# Kramers-paired Wannier functions and the $Z_2$ index of the Kane–Mele model

## Problem

A honeycomb lattice has primitive vectors $\mathbf a_1,\mathbf a_2$ of length $a$ at an angle $\pi/3$. Each cell $\mathbf R$ holds an orbital A at $\mathbf R$ and an orbital B at $\mathbf R+(\mathbf a_1+\mathbf a_2)/3$. Write $k_j=\mathbf k\cdot\mathbf a_j$. Both orbitals enter Bloch sums with the phase $e^{i\mathbf k\cdot\mathbf R}$, and position is measured by the cell index, so the Hamiltonian is $2\pi$-periodic in $k_1$ and $k_2$.

The Kane–Mele model without a Rashba term has nearest-neighbour hopping $t>0$, second-neighbour spin–orbit hopping of strength $\lambda>0$, and on-site energies $\pm M$. For spin $s=\pm1$ along $z$, in the basis (A, B),

$$H_s=\begin{pmatrix}d_s&f^*\\ f&-d_s\end{pmatrix},\qquad f=t\,(1+e^{ik_1}+e^{ik_2}),$$

$$d_s=M+2s\lambda\,[\sin k_1-\sin k_2+\sin(k_2-k_1)].\tag{1}$$

The two lower bands are filled. Time reversal is $T=-i\sigma_y\mathcal C$, where $\sigma_y$ acts on spin and $\mathcal C$ is complex conjugation, so $T^2=-1$. It is a symmetry because $H_-(\mathbf k)=H_+(-\mathbf k)^*$.

The parameters of this graphene-type model are assumed, and the results are the model's: $a$ = 0.25 nm, $t$ = 2.8 eV, $\lambda$ = 0.005 meV, with $M$ = 0.01 meV in case I and $M$ = 0.04 meV in case II.

(a) Show that the parity $\nu$ of the number of crossings of a reference line by the hybrid Wannier centres, for $0\le k_2\le\pi$, does not depend on the line. This parity is the $Z_2$ index.

(b) Show that exponentially localised Wannier functions in Kramers pairs require $\nu=0$.

(c) Find $\nu$ in both cases, and the wave vectors at which the centres cross the line $x_{\rm ref}=3/8$.

(d) Construct localised Wannier functions in both cases.

## Solution, in margin comments

### 1. At "the model is an insulator"

The energies are $\pm E_s$, with $E_s=\sqrt{d_s^2+|f|^2}$. The three phase factors in $f$ cancel at the Dirac points $K=(-2\pi/3,\,2\pi/3)$ and $K'=-K$. There

$$d_s(K)=m_s,\qquad d_s(K')=m_{-s},\qquad m_s=M-s\Delta,\qquad \Delta=3\sqrt3\,\lambda.$$

The gap is therefore open if neither mass $m_s$ vanishes. The data give $\Delta$ = 0.0260 meV and

| Case | $m_+$ (meV) | $m_-$ (meV) |
|---|---|---|
| I | −0.0160 | 0.0360 |
| II | 0.0140 | 0.0660 |

In both cases the projector $P(\mathbf k)$ on the two occupied states is analytic and periodic, and $TP(\mathbf k)T^{-1}=P(-\mathbf k)$. Comments 2 to 5 use these properties and $T^2=-1$; they do not use spin conservation.

### 2. At "hybrid Wannier centres"

Fix $k_2$ and write $\partial_1=\partial/\partial k_1$. An occupied vector $v(k_1)$ is called parallel if $P\,\partial_1v=0$. Parallel transport preserves inner products, so transport from $k_1=0$ to $2\pi$ defines a unitary $2\times2$ matrix, the Wilson loop $W(k_2)$. Write its eigenvalues as $e^{2\pi ix_j}$.

Its eigenvectors extend to parallel vectors with $v_j(k_1+2\pi)=e^{2\pi ix_j}v_j(k_1)$, so $\tilde u_j=e^{-ix_jk_1}v_j$ is periodic. The Fourier transform of $\tilde u_j$ in $k_1$ is a hybrid Wannier function, localised along $\mathbf a_1$ and extended along $\mathbf a_2$. The cell index along $\mathbf a_1$ acts as $i\partial_1$, so the centre of this function is

$$\frac1{2\pi}\oint i\langle\tilde u_j|\partial_1\tilde u_j\rangle\,dk_1=x_j.$$

The centres are in units of $\mathbf a_1$ and are defined modulo 1. We choose $x_1(k_2)$ and $x_2(k_2)$ as continuous real functions on $[0,\pi]$.

For any smooth periodic orthonormal frame $u_1,u_2$ of the occupied space, put

$$\mathcal A_{ij}=i\langle u_i|\partial_1u_j\rangle,\qquad S(k_2)=\frac1{2\pi}\oint\operatorname{tr}\mathcal A\,dk_1.$$

The coefficients of a parallel vector in this frame obey $\partial_1c=i\mathcal Ac$. Hence $\det W=e^{2\pi iS}$, and

$$L=x_1+x_2-S\quad\text{is an integer.}\tag{2}$$

### 3. At "the centres are paired at $k_2=0$ and $\pi$"

Time reversal maps each of these two lines onto itself. On them, if $v(k_1)$ is parallel, so is $\bar v(k_1)=Tv(-k_1)$. Let $v$ belong to the eigenvalue $e^{2\pi ix}$. Reversing the path conjugates this phase, and the antiunitary $T$ conjugates it back:

$$\bar v(k_1+2\pi)=T\,[e^{-2\pi ix}v(-k_1)]=e^{2\pi ix}\,\bar v(k_1).$$

Since $T^2=-1$, the vectors $v(0)$ and $\bar v(0)=Tv(0)$ are orthogonal. The eigenvalue is thus doubly degenerate, and

$$n_0=x_1(0)-x_2(0),\qquad n_\pi=x_1(\pi)-x_2(\pi)$$

are integers.

### 4. At "any reference line will do"

The reference line stands for all values $x_{\rm ref}+\text{integer}$. We take it to miss the end points of the curves and to meet the curves transversally. Each crossing then changes

$$Q=\lfloor x_1-x_{\rm ref}\rfloor+\lfloor x_2-x_{\rm ref}\rfloor$$

by $\pm1$, so the number of crossings has the parity of $Q(\pi)-Q(0)$. At either end $Q=2\lfloor x_2-x_{\rm ref}\rfloor+n$, with $n=n_0$ or $n_\pi$. Therefore

$$\nu\equiv n_\pi-n_0\pmod2.\tag{3}$$

The position of the line has dropped out, which answers (a).

Equivalently, $\nu\equiv[x_1+x_2]_0^\pi-2[x_2]_0^\pi$. The first term is fixed by the phase of $\det W$, and the second, modulo 2, by the degenerate eigenvalues at the ends. So $\nu$ does not depend on how the curves are labelled where they meet. Both terms vary continuously with the Hamiltonian, so $\nu$ is constant under deformations that preserve $T$ and the gap.

### 5. At "Kramers-paired Wannier functions force $\nu=0$"

Suppose that $w_1$ and $w_2=Tw_1$ are exponentially localised and that their lattice translates form an orthonormal basis of the occupied bands. Their Bloch sums form a smooth periodic frame $F=(u_1,u_2)$ on the whole zone, with $u_2(\mathbf k)=Tu_1(-\mathbf k)$. In matrix form,

$$TF(-\mathbf k)=F(\mathbf k)\,\varepsilon,\qquad\varepsilon=\begin{pmatrix}0&-1\\1&0\end{pmatrix}.\tag{4}$$

For this frame $S$ is continuous in $k_2$, so the integer $L$ of (2) is constant. It remains to find its parity at the two ends.

On the line $k_2=0$ or $\pi$, comment 3 supplies a second periodic frame that obeys (4), namely $\tilde F=e^{-ix_2k_1}(v,\bar v)$. Its value of $S$ is $2x_2$. Write $F=\tilde FU$ with $U(k_1)$ unitary and periodic, and let $\chi$ be the continuous phase of $\det U$. The change of frame adds $-\partial_1\chi$ to $\operatorname{tr}\mathcal A$, so

$$S=2x_2-\frac{\chi(\pi)-\chi(-\pi)}{2\pi}.$$

Because both frames obey (4),

$$U(k_1)=\varepsilon\,U(-k_1)^*\,\varepsilon^{-1}.$$

At $k_1=0$ and $\pi$ this gives $U_{22}=U_{11}^*$ and $U_{21}=-U_{12}^*$, so that $\det U=|U_{11}|^2+|U_{12}|^2=1$. We may set $\chi(0)=0$, and $\chi(\pi)$ is then a multiple of $2\pi$. The same relation gives $\det U(-k_1)=[\det U(k_1)]^*$, so $\chi$ is odd. The winding number of $\det U$ is therefore even, and $S\equiv2x_2\pmod2$.

Inserting this in (2) gives $L\equiv n_0$ at one end and $L\equiv n_\pi$ at the other, modulo 2. Since $L$ is constant, (3) yields $\nu=0$. This answers (b).

### 6. At "the centres of the model"

In (1) spin is conserved, so $W$ is diagonal and each spin carries one centre $x_s$. Write $f=|f|e^{i\varphi}$ and $\cos\theta_s=d_s/E_s$, with $0\le\theta_s\le\pi$. Where $f\neq0$, the occupied state and its connection are

$$u_s=\begin{pmatrix}\sin(\theta_s/2)\\-e^{i\varphi}\cos(\theta_s/2)\end{pmatrix},\qquad i\langle u_s|\partial_1u_s\rangle=-\tfrac12(1+\cos\theta_s)\,\partial_1\varphi.$$

Substitute $k_1=k_2/2-\pi+\kappa$ and $\rho=2\cos(k_2/2)$. Then

$$f=t\,e^{ik_2/2}(\rho-e^{i\kappa}),\qquad d_s=M-2s\lambda\sin(k_2/2)\,(2\cos\kappa+\rho).$$

As $k_2$ runs from 0 to $\pi$, $\rho$ falls from 2 to 0. The loop passes through $K$ at $\rho=1$, $\kappa=0$, and it does not meet $K'$. For $\rho\ne1$ the centre equals, modulo 1,

$$X_s=-\frac1{4\pi}\int_{-\pi}^{\pi}\Big(1+\frac{d_s}{E_s}\Big)\,\partial_\kappa\varphi\;d\kappa,\qquad\partial_\kappa\varphi=\frac12+\frac{1-\rho^2}{2(1+\rho^2-2\rho\cos\kappa)}.\tag{5}$$

### 7. At "follow each centre continuously"

The last term in (5) is half a Poisson kernel. It tends to $-\pi\delta(\kappa)$ as $\rho\to1$ from above and to $+\pi\delta(\kappa)$ as $\rho\to1$ from below. At $K$ we have $d_s/E_s=\operatorname{sgn}m_s$. As $k_2$ increases through $2\pi/3$, $X_s$ therefore jumps by

$$-\frac1{4\pi}(1+\operatorname{sgn}m_s)\,2\pi=-\Theta(m_s),$$

where $\Theta$ is the unit step. The continuous centre is

$$x_s=X_s+\Theta(m_s)\,\Theta(1-\rho).\tag{6}$$

At $k_2=0$, $d_s=M$ for both spins. At $k_2=\pi$, $|f|$ and $\partial_\kappa\varphi$ are constant, and the shift $\kappa\to\kappa+\pi$ exchanges $d_+$ and $d_-$. So $X_+=X_-$ at both ends. With $x_1=x_+$ and $x_2=x_-$, this gives $n_0=0$ and $n_\pi=\Theta(m_+)-\Theta(m_-)$. By (3),

$$(-1)^\nu=\operatorname{sgn}(m_+m_-)=\operatorname{sgn}(M^2-\Delta^2).\tag{7}$$

This holds for any $t>0$ and nonzero masses. The index changes at $|M|$ = 0.0260 meV: **case I has $\nu=1$ and case II has $\nu=0$.**

### 8. At "where the crossings lie"

Define the energy $p=t(1-\rho)$, which vanishes on the line through $K$. The phase $\varphi$ winds once for $p>0$ and not at all for $p<0$, so the term 1 in the bracket of (5) contributes $-\Theta(p)/2$.

For the other term, put $\xi=t\kappa$ and let $t\to\infty$ at fixed $p$, $M$ and $\lambda$. The constant $1/2$ in $\partial_\kappa\varphi$ drops out, because $d_s/E_s$ is bounded and tends to zero for $\kappa\ne0$. What remains is

$$\int_{-\infty}^{\infty}\frac{m_s\,p\,d\xi}{(\xi^2+p^2)\sqrt{\xi^2+p^2+m_s^2}}=\left[\arctan\frac{m_s\,\xi}{p\sqrt{\xi^2+p^2+m_s^2}}\right]_{-\infty}^{\infty}=2\arctan\frac{m_s}{p}.$$

With (6), the centres in this limit are

$$x_s=\operatorname{sgn}(m_s)\left[\frac14+\frac1{2\pi}\arctan\frac{p}{|m_s|}\right].\tag{8}$$

Each centre moves by half a cell, in the direction set by the sign of its mass. Numerical integration of (5), with (6) and the given $t$, yields these values of $x_s$:

| Case, spin | $k_2=0$ | $p=-2\Delta$ | $p=-\Delta/2$ | $p=\Delta/2$ | $p=2\Delta$ | $k_2=\pi$ |
|---|---|---|---|---|---|---|
| I, $+$ | 0 | -0.047 | -0.141 | -0.359 | -0.453 | -0.500 |
| I, $-$ | 0 | 0.096 | 0.195 | 0.305 | 0.404 | 0.500 |
| II, $+$ | 0 | 0.042 | 0.131 | 0.369 | 0.458 | 0.500 |
| II, $-$ | 0 | 0.144 | 0.219 | 0.281 | 0.356 | 0.500 |

The four inner columns agree with (8) to better than one part in a thousand. In case I the two centres separate and end one cell apart, each paired with a translate of its original partner. In case II they rejoin each other.

The two centres run in opposite directions in case I and in the same direction in case II, so the line $x_{\rm ref}=3/8$ is crossed once in the first case and twice in the second. The curves show (8) against $p/\Delta$ at $\Delta$ = 0.0260 meV, with $M$ = 0.01 meV in case I and $M$ = 0.04 meV in case II. Each centre makes most of its move within a few $|m_s|$ of $p=0$, the line through $K$.

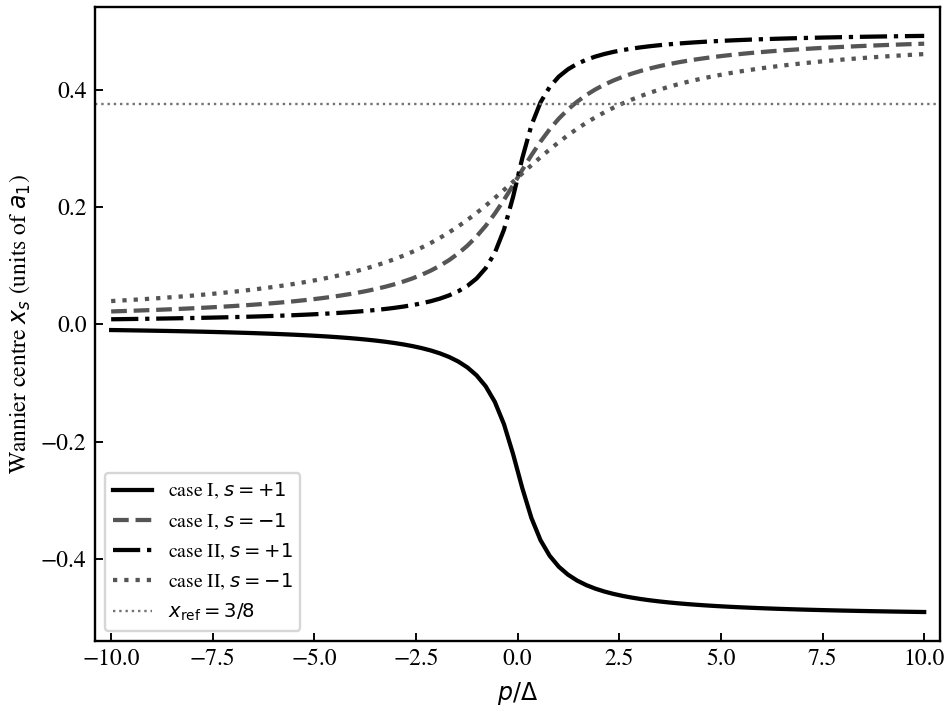

By (8), a centre with $m_s>0$ crosses $x_{\rm ref}=3/8$ once, at $p=m_s$, and a centre with $m_s<0$ does not cross. To first order, $p=(\sqrt3/2)\,t\,(k_2-2\pi/3)$. The wave-vector component along $\mathbf a_2$ is $k_2/a$, so the crossing is displaced from the line through $K$ by

$$\delta k=\frac{m_s}{\hbar v_F},\qquad\hbar v_F\equiv\frac{\sqrt3}{2}\,ta.$$

The data give $\hbar v_F$ = 0.606 eV nm.

- Case I has one crossing, for $s=-1$, at $\delta k$ = (0.0360 meV)/(0.606 eV nm) = 5.94 × 10⁴ m⁻¹.
- Case II has two crossings, at $\delta k$ = 2.31 × 10⁴ m⁻¹ for $s=+1$ and at $\delta k$ = 1.09 × 10⁵ m⁻¹ for $s=-1$.

The counts are odd and even, in agreement with (7). This completes (c).

### 9. At "what is obstructed"

Choose two trial orbitals in one cell and project them with $P(\mathbf k)$. Let $O$ be the $2\times2$ matrix of their overlaps with the two occupied states. If $\det O$ vanishes nowhere, Löwdin orthonormalisation of the projected orbitals gives an analytic periodic frame. By the Paley–Wiener theorem its Fourier coefficients, the Wannier functions, decay exponentially.

First take the Kramers pair $|{\rm B}\uparrow\rangle$, $|{\rm B}\downarrow\rangle$. The states of comment 6 give

$$|\det O|=\cos\frac{\theta_+}2\,\cos\frac{\theta_-}2.$$

A zero requires $\theta_s=\pi$ for one spin, that is, a Dirac point with a negative mass. In case II there is none. The two projected orbitals have opposite spins, so they are already orthogonal, and after normalisation they obey (4). Case II thus has exponentially localised Wannier functions in Kramers pairs. In case I this determinant vanishes at $K$ and $K'$.

Next take $(|{\rm A}\uparrow\rangle+|{\rm A}\downarrow\rangle)/\sqrt2$ and $(|{\rm B}\uparrow\rangle-|{\rm B}\downarrow\rangle)/\sqrt2$. These lie on different sublattices and are not a Kramers pair. Now

$$|\det O|=\frac12\sin\frac{\theta_++\theta_-}2.$$

A zero requires $\theta_+=\theta_-=0$ or $\theta_+=\theta_-=\pi$, that is, a Dirac point with two masses of the same sign. In case I the masses have opposite signs, so the determinant vanishes nowhere.

This answers (d). Case I has an exponentially localised Wannier basis, but since $\nu=1$, comment 5 shows that no such basis consists of Kramers pairs.